# Retention barrier for a whole array: the missing ln N

I want the barrier that a 256 Mbit magnetic tunnel junction test chip needs to survive a bake of 24 hours at 200 °C. The chip fails if at least one bit flips during the bake, and I allow this with probability $F =$ 0.01.

Conventions and premises:

- One Mbit is $2^{20}$ bits, so the chip holds $N = 2^{28}$ bits, or 2.68 × 10⁸.
- $\Delta = E_b/(k_B T)$ is the energy barrier $E_b$ in units of the thermal energy at the bake temperature, $T =$ 473.15 K.
- All bits are identical and independent. Each leaves its written state at the constant rate $k = f_0 e^{-\Delta}$.
- The attempt frequency is an assumed model parameter, $f_0 =$ 10⁹ s$^{-1}$.
- A flip counts even if the bit later returns to its written state.

The bake time is $t =$ 86400 s. I abbreviate

$$x = -\ln(1-F),$$

which here is 0.0101.

## Wrong attempt

**This attempt is wrong. Its barrier must not be used for the chip.**

I start with one bit. The probability $S(t)$ that it has not yet left its written state obeys

$$\frac{dS}{dt} = -kS, \qquad S(0)=1,$$

so $S(t) = e^{-kt}$. The probability that the bit has flipped at least once is

$$p(t) = 1 - e^{-kt}. \qquad \text{(line A)}$$

The permitted failure probability is $F$, so I set

$$1 - e^{-kt} = F. \qquad \text{(line B)}$$

Taking the logarithm gives $kt = x$. With $k = f_0e^{-\Delta}$ this becomes $f_0 t\,e^{-\Delta} = x$, and hence

$$\Delta_{\text{wrong}} = \ln\frac{f_0 t}{x}. \qquad \text{(line C)}$$

The numbers give $\Delta_{\text{wrong}} =$ 36.7, which at the bake temperature is an energy barrier of 1.50 eV. The attempt ends here, with a wrong answer.

## The symptom

Line C does not contain $N$. It prescribes the same barrier for a single bit and for the full chip. Yet each added bit brings another chance of a flip, so at fixed $\Delta$ the chip's failure probability must grow with $N$. A requirement with fixed $F$ cannot ignore the number of bits.

I make the symptom quantitative by putting $\Delta_{\text{wrong}}$ back into the chip. By line B, each bit now flips during the bake with probability $F$. The expected number of bits that flip at least once is therefore

$$\langle n\rangle = NF,$$

which equals 2.68 × 10⁶. I had asked for a chip that usually has no flipped bit at all.

The probability that no bit flips is $(1-F)^N = e^{-Nx}$. Its base-10 logarithm is

$$\log_{10}(1-F)^N = -\frac{Nx}{\ln 10},$$

which equals −1.17 × 10⁶. The target was a no-flip probability of $1-F =$ 0.990. The barrier from line C misses the specification from which it was supposedly derived.

## The faulty line

Line A is correct for one bit. Line C follows correctly from line B. The fault is in line B:

$$\underbrace{1-e^{-kt}}_{\text{one bit flips}} = \underbrace{F}_{\text{any bit on the chip flips}}.$$

The two sides describe different events. The left side follows one chosen bit, while $F$ was defined for the whole chip. Line B would be right for $N=1$. For the chip, I must first build the probability of at least one flip among all $N$ bits and then set that equal to $F$.

## Mended derivation

It is easiest to work with the complementary event, that no bit flips. One bit stays in its written state throughout the bake with probability $e^{-kt}$. Because the bits are independent, their survival probabilities multiply:

$$P(\text{no flip}) = \left(e^{-kt}\right)^N = e^{-Nkt}.$$

The probability of at least one flip is therefore

$$P(\text{at least one flip}) = 1-e^{-Nkt}.$$

The same result follows from counting flipped bits. With $p=1-e^{-kt}$, the probability that exactly $m$ bits have flipped at least once is binomial, and

$$\sum_{m=1}^{N}\binom{N}{m}p^m(1-p)^{N-m} = 1-(1-p)^N = 1-e^{-Nkt}.$$

The sum starts at $m=1$ because one flipped bit is enough to fail the chip.

Now I can impose the chip requirement:

$$1-e^{-Nkt}=F.$$

Rearranging and taking the logarithm gives

$$Nkt = -\ln(1-F)=x.$$

I insert the escape rate,

$$N f_0 t\,e^{-\Delta}=x,$$

and solve for the barrier:

$$\boxed{\Delta = \ln\frac{N f_0 t}{-\ln(1-F)}}$$

For the bake, $\Delta =$ 56.1. The corresponding energy barrier is 2.29 eV. At fixed $f_0$ and $t$, the flip probability falls as $\Delta$ rises, so this value is the smallest barrier that meets the requirement.

### Check through the single-bit allowance

I can also keep the single-bit calculation, provided that I give it the right allowance. Let $F_1$ be the permitted flip probability of one bit. The chip condition is

$$(1-F_1)^N = 1-F,$$

so

$$-\ln(1-F_1) = \frac{-\ln(1-F)}{N} = \frac{x}{N}.$$

Replacing $x$ in line C by $x/N$ gives

$$\Delta = \ln\frac{f_0t}{x/N} = \ln\frac{Nf_0t}{x},$$

which is the boxed result. The permitted exponent $kt$ per bit is $x/N =$ 3.74 × 10⁻¹¹, whereas the wrong attempt allowed each bit the full $x =$ 0.0101.

## Size of the error

Subtracting line C from the boxed result leaves

$$\Delta-\Delta_{\text{wrong}} = \ln N.$$

For this chip the missing term is 19.4. It does not contain $f_0$, $t$ or $F$, so the assumed attempt frequency does not affect it. As a fraction of the required barrier, the shortfall is 34.6 percent; this fraction does depend on the assumed $f_0$ through $\Delta$.

One bit is compared with the whole chip of $N$ bits through the probability of at least one flip during the bake, plotted against $\Delta$ for $t =$ 24 hours and $f_0 =$ 10⁹ s$^{-1}$. The single-bit curve meets the allowed $F$ at $\Delta_{\text{wrong}}$, where the chip is practically certain to fail. The chip's curve is the same curve shifted by $\ln N$ to the right, and it comes down to $F$ only at the mended barrier.

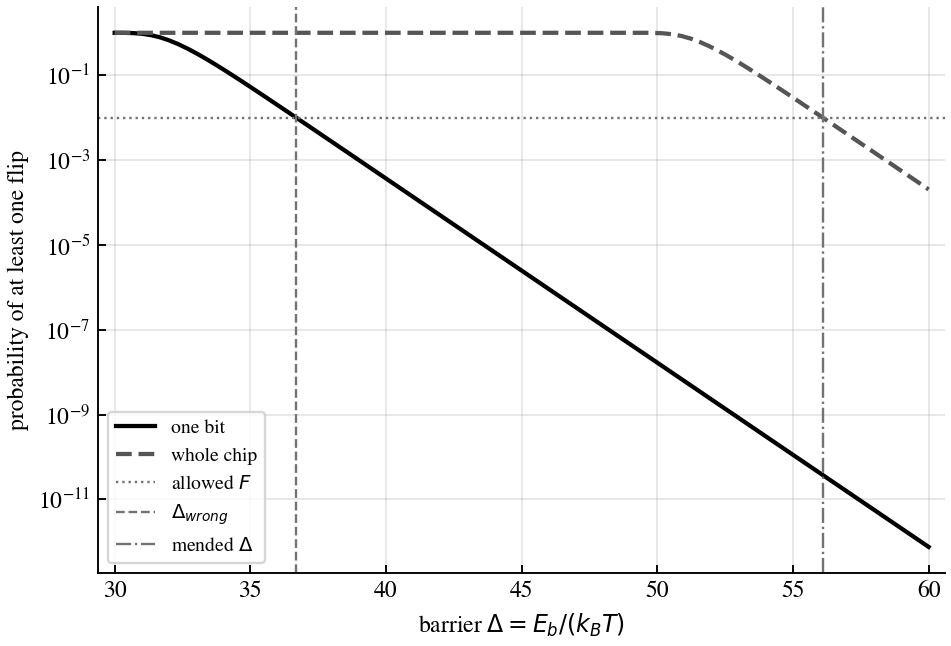

In energy, the shortfall is

$$\delta E_b = k_BT\ln N,$$

or 0.791 eV at the bake temperature.

The error can also be stated as a time. Suppose the chip really has the barrier $\Delta_{\text{wrong}}$. Its bits then have the rate $k_{\text{wrong}}=x/t$. The time $t_F$ at which the chip reaches failure probability $F$ follows from

$$N k_{\text{wrong}}t_F=x,$$

and therefore

$$t_F=\frac{t}{N}.$$

This is 0.322 ms, in place of the 24 hours required.

The mean time to the first flip gives another comparison. Since the probability of no flip up to time $s$ is $e^{-Nks}$, the mean is

$$\langle t_{\text{first}}\rangle=\int_0^\infty e^{-Nks}\,ds=\frac{1}{Nk}.$$

With the wrong barrier this is $t/(Nx)$. With the mended barrier it is $t/x$.

| Quantity | Wrong barrier | Mended barrier |
|---|---:|---:|
| $\Delta$ at the bake temperature | 36.7 | 56.1 |
| $E_b$ in eV | 1.50 | 2.29 |
| Exponent $Nkt$ for the bake | 2.70 × 10⁶ | 0.0101 |
| Time to reach chip failure probability $F$, in s | 3.22 × 10⁻⁴ | 86400 |
| Mean time to first flip, in s | 0.0320 | 8.60 × 10⁶ |

## What a read after the bake would count

My failure criterion includes bits that flip and return. A single read at the end misses those bits, so I check whether this changes the diagnosis. For this check I add the premise that each bit has two states and the same escape rate $k$ in both directions.

Let $q(t)$ be the probability that a bit is in the opposite state. Then

$$\frac{dq}{dt}=k(1-q)-kq=k(1-2q), \qquad q(0)=0,$$

with solution

$$q(t)=\frac{1-e^{-2kt}}{2}.$$

For the wrong barrier, $e^{-kt}=1-F$. The expected number of wrong bits at the read is

$$Nq=\frac{N}{2}\left[1-(1-F)^2\right]=NF\left(1-\frac F2\right),$$

or 2.67 × 10⁶. Return flips reduce the count by the factor $1-F/2$, so the symptom remains.

For the mended barrier, $kt=x/N$. The probability that every bit reads correctly is

$$\left(\frac{1+e^{-2x/N}}{2}\right)^N = e^{-x}\cosh^N\!\left(\frac{x}{N}\right) =(1-F)\cosh^N\!\left(\frac{x}{N}\right).$$

The probability of at least one wrong bit at the read is thus

$$F_{\text{read}}=1-(1-F)\cosh^N\!\left(\frac{x}{N}\right).$$

Since $\cosh y\ge 1$, I have $F_{\text{read}}\le F$. To bound the difference, I compare power series term by term and obtain $\cosh y\le e^{y^2/2}$. With $z=x^2/(2N)$,

$$F-F_{\text{read}}\le(1-F)(e^z-1).$$

For $0<z<1$, the series also give $e^z-1\le z/(1-z)$. Here $z<F$, so $(1-F)/(1-z)<1$ and

$$F-F_{\text{read}}<z.$$

The bound is $z =$ 1.88 × 10⁻¹³. A chip with the mended barrier therefore meets the target under either criterion: at least one flip during the bake, or at least one wrong bit at the final read.

The corrected entry in my notes is $\Delta=\ln(Nf_0t/x)$, with $F$ assigned to the chip and $N$ kept inside the logarithm.